# Inverse-logarithmic oxidation of an Al electrode: from thickness readings to parameters

**Lecturer:** An Al electrode oxidises at 300 K while a constant voltage stands across its oxide. At $t=0$ the film has the thickness $X_0$ = 1.0 nm. Here are five later readings $d_i$ of the thickness $X$, made up for this exercise and rounded as data are. Each has an independent error of zero mean and standard deviation $\sigma$ = 0.02 nm, and we take the times as free of error.

| $i$ | $t_i$ (s) | $d_i$ (nm) |
|---|---|---|
| 1 | 10 | 1.58 |
| 2 | 100 | 1.77 |
| 3 | 1000 | 2.11 |
| 4 | 10000 | 2.49 |
| 5 | 100000 | 3.11 |

Find the parameters of the growth law and their uncertainties.

**Student:** I have one already. I took the law to be $1/X=\text{const}-(\ln t)/X_1$, with a characteristic length $X_1$, and drew a line through the first and last readings:

$$X_1^{\text{line}}=\frac{\ln(t_5/t_1)}{1/d_1-1/d_5}.$$

That gives 29.6 nm. Why isn't that the answer?

**Lecturer:** Because the line has to be derived, and the derivation changes its slope. Take a flat, uniform film without space charge, with the metal side higher in potential by $V$, so that the field is $V/X$. Let the slow step be the jump of a cation of charge $q$ from the metal into the oxide. The jump has length $a$, with a barrier of zero-field height $W$ at its midpoint, and the field lowers that barrier by $qaV/(2X)$. Ions attempt the jump with frequency $\nu$ and succeed with the Boltzmann probability. Every injected ion goes on to form oxide, and none returns. If $\ell$ is the number of injection sites per area times the oxide volume per ion, we get the Cabrera–Mott growth law

$$\frac{dX}{dt}=u\,e^{X_1/X},\qquad X_1=\frac{qaV}{2k_BT},\qquad u=\ell\nu\,e^{-W/k_BT}. \tag{1}$$

The two unknowns are $X_1$ and $u$.

**Student:** That rate diverges as $X\to0$, and the barrier turns negative on the way. How can you integrate it?

**Lecturer:** We use it for $X\ge X_0$, on the premise that the lowered barrier is much larger than $k_BT$ there, and we shall check that with the fitted values. Separating variables gives

$$t+t_*=\frac1u\int_0^X e^{-X_1/x}\,dx,\qquad t_*=\frac1u\int_0^{X_0}e^{-X_1/x}\,dx .$$

The stretch below $X_0$ stands on both sides and cancels. I shall drop the constant $t_*$ beside $t$, which is a second thing to check afterwards.

Now put $z=X_1/X$ and $\tau=X_1/u$, and substitute $x=X/(1+v)$. The result is

$$t=\tau\,\frac{e^{-z}s(z)}{z},\qquad s(z)=\int_0^\infty\frac{e^{-zv}}{(1+v)^2}\,dv=e^zE_2(z), \tag{2}$$

where $E_2$ is the exponential integral of order two. For $v>0$ we have $e^{-2v}<(1+v)^{-2}<1$, so

$$\frac{z}{z+2}<z\,s(z)<1. \tag{3}$$

For $X\ll X_1$, therefore, $s\to1/z$, and to leading order

$$t\simeq\frac{X^2}{X_1u}\,e^{-X_1/X}. \tag{4}$$

By (3), this overestimates the time by a factor between 1 and $1+2/z$.

**Student:** Then take the logarithm of (4): $X_1/X=-\ln t+\ln[X^2/(X_1u)]$. The last term varies slowly, and my line is back.

**Lecturer:** It varies slowly, but it enters the slope. Multiply (1) by $t/X$ and use (2):

$$\frac{d\ln X}{d\ln t}=s(z),\qquad\text{so}\qquad\frac{d(1/X)}{d\ln t}=-\frac{z\,s(z)}{X_1}. \tag{5}$$

At large $z$ the bounds (3) confine $zs$ to a narrow interval, so $1/X$ does fall nearly linearly with $\ln t$. But $zs$ is below 1 throughout. Even with error-free readings your chord would return $X_1/\langle zs\rangle$, where the average is over $\ln t$, and that exceeds $X_1$.

Keep the $X^2$ in (4), and your same two readings give

$$X_1\simeq\frac{\ln(t_5/t_1)-2\ln(d_5/d_1)}{1/d_1-1/d_5},$$

which is 25.2 nm. With $z=X_1/d_5$, equation (4) then gives $\tau\simeq t_5z^2e^z$ = 2.2 × 10¹⁰ s. These will be our starting values.

**Student:** They ignore three of the five readings. And I can't fit a straight line to (2), because the thickness is buried inside it.

**Lecturer:** You can fit a straight line to the corrections. For trial values of $X_1$ and $\tau$, solve (2) numerically for $z_i$ at each time. The root is unique because the time increases with the thickness. The model thickness is then $X(t_i)=X_1/z_i$.

Since $z$ is a function of the ratio $t/\tau$, the thickness is proportional to $X_1$ at fixed $\tau$, and raising $\ln\tau$ acts like lowering $\ln t$. With (5), small changes $A=\delta\ln X_1$ and $B=\delta\ln\tau$ give

$$\delta\ln X(t_i)=A-s_iB,\qquad s_i=s(z_i). \tag{6}$$

Define relative residuals and weights,

$$r_i=\frac{d_i-X(t_i)}{X(t_i)},\qquad w_i=\frac{X(t_i)^2}{\sigma^2}.$$

The quantity to minimise is $\chi^2=\sum_i[d_i-X(t_i)]^2/\sigma^2$. With the model linearised by (6), it becomes $\sum_iw_i(r_i-A+s_iB)^2$. That is a weighted straight-line fit of $r$ against $s$. Write

$$S=\sum_iw_i,\qquad \bar s=\frac1S\sum_iw_is_i,\qquad \bar r=\frac1S\sum_iw_ir_i,\qquad D=\sum_iw_i(s_i-\bar s)^2 .$$

Setting the derivatives with respect to $A$ and $B$ to zero gives

$$B=-\frac1D\sum_iw_i(s_i-\bar s)\,r_i,\qquad A=\bar r+\bar sB. \tag{7}$$

Multiply $X_1$ by $e^A$ and $\tau$ by $e^B$, and repeat.

**Student:** After two steps, both of the next corrections are below one part in a thousand. I get $X_1$ = 25.0 nm and $\tau$ = 2.5 × 10¹⁰ s, so $u=X_1/\tau$ = 1.0 × 10⁻⁹ nm/s. Here is the fitted curve.

| $i$ | $X(t_i)$ (nm) | $z_i$ | $s_i$ | $z_is_i$ |
|---|---|---|---|---|
| 1 | 1.563 | 15.97 | 0.0559 | 0.894 |
| 2 | 1.792 | 13.93 | 0.0632 | 0.881 |
| 3 | 2.094 | 11.92 | 0.0725 | 0.864 |
| 4 | 2.508 | 9.95 | 0.0847 | 0.843 |
| 5 | 3.103 | 8.04 | 0.1013 | 0.815 |

The minimum is $\chi^2$ = 3.5, against an expectation of 3 for five readings and two parameters.

**Lecturer:** Your last column is the magnitude of the local slope in units of $1/X_1$. By (5) its average is $(z_1-z_5)/\ln(t_5/t_1)$ = 0.861. Readings lying on the fitted curve would thus have given your chord the value 29.0 nm, and the residuals of the two end points supply the rest of your excess.

Time runs along a logarithmic axis in the figure, which shows $1/X$ for the readings and for the law (2) with $X_1$ = 25.0 nm and $\tau$ = 2.5 × 10¹⁰ s. The fitted curve is nearly straight and stays close to your chord, so the readings look just as your simple law predicts. But a line that really has the slope $-1/X_1$ against $\ln t$, drawn through the fitted point at $t_1$, falls visibly faster, because $zs$ is below 1 throughout.

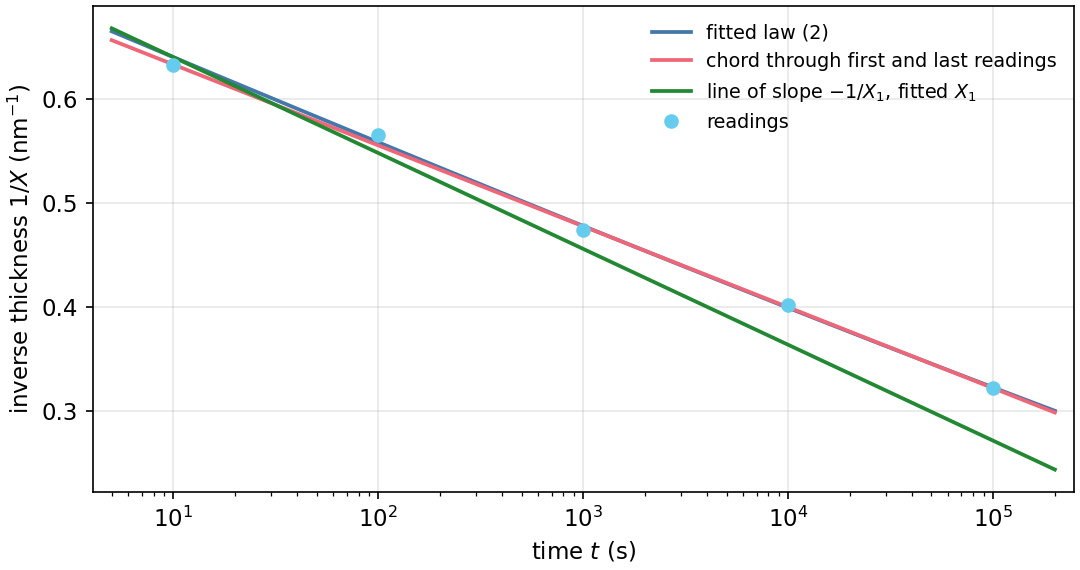

**Student:** The excess might still be within the uncertainty. You haven't shown me an error bar.

**Lecturer:** Equation (7) is linear in the residuals, so it also carries the reading errors into the parameters, to first order in those errors. The $r_i$ now stand for the relative errors, which are independent and have variance $1/w_i$. Hence

$$\operatorname{var}\bar r=\frac1S,\qquad\operatorname{var}B=\frac1D,\qquad\operatorname{cov}(\bar r,B)=-\frac{1}{SD}\sum_iw_i(s_i-\bar s)=0 .$$

The errors of our two unknowns are $\delta\ln X_1=\bar r+\bar sB$ and $\delta\ln u=A-B=\bar r-(1-\bar s)B$. It follows that

$$\operatorname{var}\ln X_1=\frac1S+\frac{\bar s^2}{D},\qquad\operatorname{var}\ln u=\frac1S+\frac{(1-\bar s)^2}{D}, \tag{8}$$

$$\operatorname{cov}(\ln X_1,\ln u)=\frac1S-\frac{\bar s(1-\bar s)}{D}. \tag{9}$$

The fit has $S$ = 6.49 × 10⁴, $\bar s$ = 0.0834 and $D$ = 16.9. The standard deviation of $X_1$ is then 2.1 %, or 0.5 nm. That of $\ln u$ is 0.22, which is a factor of 1.25 in $u$. Your chord lies 9.0 standard deviations above the fitted $X_1$, while the estimate from (4) lies within one.

**Student:** Something is wrong there. Each reading is good to between 0.64 and 1.3 %. How can five of them together give a length that is worse than any one?

**Lecturer:** Look at (6). The error of $\ln X_1$ is the intercept of the fitted line at $s=0$, and the data lie between $s$ = 0.056 and 0.101. The term $\bar s^2/D$ in (8) comes from that extrapolation, and it is 27 times the term $1/S$. The combination $A-\bar sB=\bar r$ needs no extrapolation, and its standard deviation is 0.39 %.

So a larger $X_1$ with a suitably smaller $u$ gives nearly the same curve over these times. Equations (8) and (9) express this as a correlation coefficient of -0.98 between $\ln X_1$ and $\ln u$.

**Student:** All of that is for independent errors. Suppose the thickness gauge is miscalibrated. Surely $\chi^2$ would warn me?

**Lecturer:** Try two cases. First multiply every reading by the same factor. Since $X=X_1/z(t/\tau)$, the best fit multiplies $X_1$, and with it $u$, by that factor and leaves $\tau$ unchanged. The relative residuals stay as they were, so they cannot reveal the fault.

Second, add the same offset $\Delta$ to every reading, say 0.05 nm. Put $r_i=\Delta/X(t_i)$ into (7). To first order, $X_1$ rises by 4.8 %, more than twice its statistical standard deviation, and $\ln u$ changes by −0.27. The part of the offset that the fit cannot absorb is $\sum_iw_i(r_i-A+s_iB)^2$ = 0.05. That is the whole $\chi^2$ which the offset would produce in otherwise error-free readings, and it is far below the 3 expected from noise. The zero of the gauge has to be fixed independently of this fit.

**Student:** I still have a length and a speed. I wanted the voltage and the barrier.

**Lecturer:** Equation (1) contains $q$, $a$ and $V$ as a single product, and $\ell$, $\nu$ and $W$ in the single combination $u$. Readings at one temperature and one voltage cannot separate them, however precise they are. To go on we need assumed parameters.

Assume $q$ = 3$e$, with $e$ the elementary charge, $a$ = 0.25 nm and $\ell$ = 0.2 nm. Assume also that the attempt frequency is $\nu=k_B\Theta_D/h$, with $h$ Planck's constant and $\Theta_D$ = 428 K the Debye temperature of Al (compiled value, Wikipedia). This makes $\nu$ = 8.9 × 10¹² s⁻¹. Inverting (1) gives

$$V=\frac{2k_BT\,X_1}{qa},\qquad W=k_BT\ln\frac{\ell\nu}{u},$$

and at fixed assumptions the errors carry through as

$$\frac{\delta V}{V}=\delta\ln X_1,\qquad\delta W=-k_BT\,\delta\ln u .$$

The results are $V$ = 1.72 ± 0.04 V and $W$ = 1.265 ± 0.006 eV. They belong to the model with these assumptions, not to aluminium oxide as a material.

**Student:** So $u$ is the worse-determined unknown, yet $W$ has the smaller relative error? I don't trust that error bar.

**Lecturer:** The logarithm turns a factor in $u$ into a small shift of $W$. But the error bar covers the reading noise and leaves out the assumptions. A tenfold larger $\ell\nu$ would raise $W$ by $k_BT\ln10$ = 60 meV, about ten times the statistical error. Doubling $a$ would halve $V$. Neither change would alter the fitted curve.

**Student:** You still owe me the two checks.

**Lecturer:** The lowered barrier is $W-k_BTX_1/X$, and it is smallest at the starting thickness. There it is 0.62 eV, or 24 times $k_BT$, so the premise of activated jumps holds for the fitted model throughout the run.

The dropped time follows from (2) at $z=X_1/X_0$ and is $t_*$ = 5 × 10⁻⁴ s. By (5), restoring it would change a model thickness by $X(t_i)\,s_i\,t_*/t_i$ to first order. That is largest for the first reading, where it amounts to 5 × 10⁻⁶ nm, less than a thousandth of $\sigma$.

Both checks are met. Under the premises of (1), and with a correctly calibrated gauge, the readings give $X_1$ = 25.0 ± 0.5 nm and $u$ = 1.0 × 10⁻⁹ nm/s within a factor of 1.25, each at one standard deviation.